\section*{Does a double via double the electromigration life of a net?}

I have a double via in a copper signal net, and my failure rate for one via is proportional to its current density, so $n=1$. Each via carries half the current, which should double its mean life. The mean of the longer of two independent exponential lives is $3/2$ times the mean of one, so I get a gain of 3 over a single via. A colleague says the gain is 2, and that for $n=2$ it would be 3. Who is right, and what is the rule for $k$ vias?

\section*{Answer}

Your colleague is right on both counts. Your count of 3 leaves the surviving via at half current after its partner has opened, whereas the survivor then carries all of it.

\subsection*{The model}

Take $k$ identical vias in parallel, under these premises:
\begin{itemize}
\item The net carries a fixed effective current of magnitude $I$, shared equally by the vias that still conduct.
\item A failed via is open and stays open. The connection is lost when the last via opens.
\item Failure is memoryless: a via's rate depends on its present current density $j$, not on its age or past current, and is proportional to $j^n$. Given their currents, the vias fail independently.
\end{itemize}
Let $\lambda$ be the failure rate of one via that carries the full current $I$, and let $\tau=1/\lambda$ be its mean life. The vias have equal cross-sections, so a via with current $I/m$ has the rate $\lambda m^{-n}$.

\subsection*{Two vias, solved in full}

The smallest case with redundancy has $k=2$. Let $p_2(t)$ and $p_1(t)$ be the probabilities that two vias or one via conduct at time $t$. For $n=1$, each of two working vias fails at the rate $\lambda/2$, so the pair loses its first member at the rate $2\cdot\lambda/2=\lambda$. The survivor carries $I$ and also fails at the rate $\lambda$. Hence
\begin{equation}
\frac{dp_2}{dt}=-\lambda p_2,\qquad
\frac{dp_1}{dt}=\lambda p_2-\lambda p_1,
\end{equation}
with $p_2(0)=1$ and $p_1(0)=0$. The first equation gives $p_2=e^{-\lambda t}$. Multiplying the second by $e^{\lambda t}$ turns it into
\begin{equation}
\frac{d}{dt}\left(e^{\lambda t}p_1\right)=\lambda,
\qquad\text{so}\qquad p_1=\lambda t\,e^{-\lambda t}.
\end{equation}
The probability that the connection still exists is therefore
\begin{equation}
S(t)=p_2+p_1=(1+\lambda t)\,e^{-\lambda t}.
\label{eq:survival}
\end{equation}
The mean of a non-negative lifetime is the integral of its survival probability:
\begin{equation}
T_2=\int_0^\infty S(t)\,dt=\frac1\lambda+\frac1\lambda=2\tau .
\label{eq:pair}
\end{equation}
The two terms are the mean time with both vias and the mean time with one.

Your count has the same first term. In its second stage the survivor fails at the rate $\lambda/2$, which contributes $2\tau$ instead of $\tau$ and makes the total $3\tau$.

\subsection*{Numbers for the double via}

Assume a mean life $\tau$ of 40 years for one via at full current. This is a parameter of the model, not a measured property of copper. The double via then has a mean life of 80 years, while the count without current transfer would promise 120 years.

For a service time of 10 years, the probability of losing the connection is
\begin{itemize}
\item 0.2212 with a single via, from $1-e^{-\lambda t}$;
\item 0.0265 with the double via, from $1-(1+\lambda t)e^{-\lambda t}$.
\end{itemize}
The failure probability thus falls by a factor of 8.35, although the mean life grows by a factor of 2. The reason is visible at small $\lambda t$: the single via's failure probability starts as $\lambda t$, and that of the pair starts as $(\lambda t)^2/2$, because two failures are needed.

The double via's curve lies far below that of the single via at short service times, rises more steeply and closes the gap at long ones. Both failure probabilities are plotted against service time on logarithmic axes for $n=1$, with $\tau$ fixed at 40 years, and the vertical line marks the service time of 10 years used above.

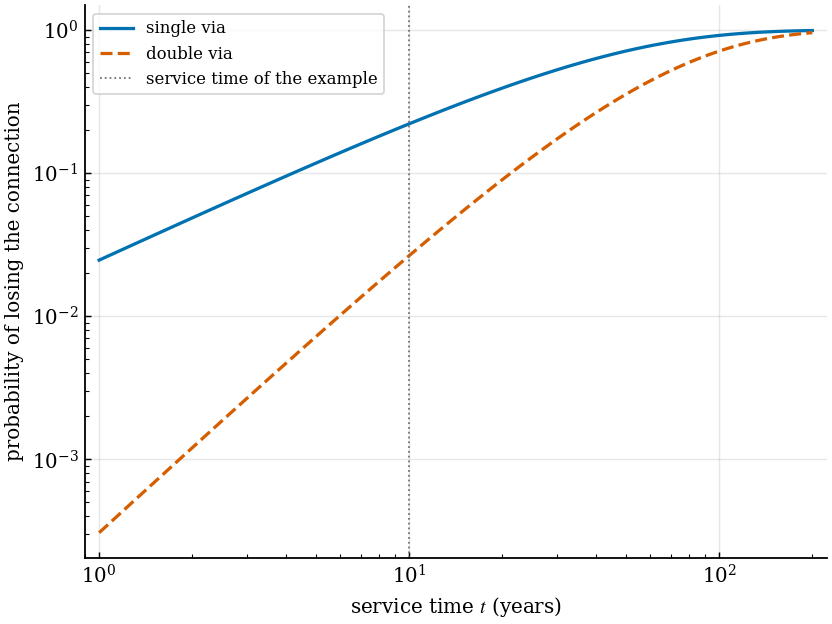

The first opening in the pair has the survival probability $p_2=e^{-\lambda t}$, the same as that of a single via at full current. For $n=1$ the second via does not delay the first opening. The gain comes from the time after it.

\subsection*{Any number of vias, any exponent}

While $m$ vias conduct, each fails at the rate $\lambda m^{-n}$, so the next failure comes at the total rate
\begin{equation}
\Lambda_m=m\cdot\lambda m^{-n}=\lambda m^{1-n}.
\end{equation}
The waiting time is exponential with mean $1/\Lambda_m=m^{n-1}\tau$. The system passes through $m=k,k-1,\dots,1$ in turn, since two independent continuous failure times coincide with probability zero. Mean waiting times add, which gives
\begin{equation}
\boxed{\,T_k=\tau\sum_{m=1}^{k}m^{\,n-1}\,}
\label{eq:general}
\end{equation}

Compare this with the solved pair. Setting $k=2$ gives $T_2=(1+2^{n-1})\tau$. For $n=1$ this is $2\tau$, in exact agreement with \eqref{eq:pair}. For $n=2$ it is $3\tau$, your colleague's second number. For $k$ vias the two exponents give
\begin{equation}
\frac{T_k}{\tau}=k\quad(n=1),
\qquad
\frac{T_k}{\tau}=\frac{k(k+1)}{2}\quad(n=2).
\end{equation}

For $n=1$ every stage lasts $\tau$ on average: sharing the current among $m$ vias divides each rate by $m$, but there are $m$ candidates to fail. For $n=2$ each rate drops by $m^2$, so the stage with $m$ vias lasts $m\tau$.

\subsection*{What if the two vias do not share equally?}

Let one via carry the fraction $f$ of the current and the other $1-f$, with $0<f<1$, while both conduct. The first failure then comes at the rate $\lambda[f^n+(1-f)^n]$, and the survivor again fails at the rate $\lambda$. The gain becomes
\begin{equation}
\frac{T_2}{\tau}=1+\frac{1}{f^n+(1-f)^n}.
\end{equation}
For $n=1$ the denominator is $f+(1-f)=1$, so the gain stays at 2 for every split. Your double via needs no equal sharing to reach it.

For $n=2$ the denominator is
\begin{equation}
f^2+(1-f)^2=\frac12+2\left(f-\frac12\right)^2,
\end{equation}
which is smallest at $f=1/2$. The gain of 3 is then the maximum, and an uneven split lowers it. With $f$ equal to 0.7, the gain is 2.72.

So for your net, with $n=1$ and memoryless failures, use \textbf{twice} the mean life of one via at full current.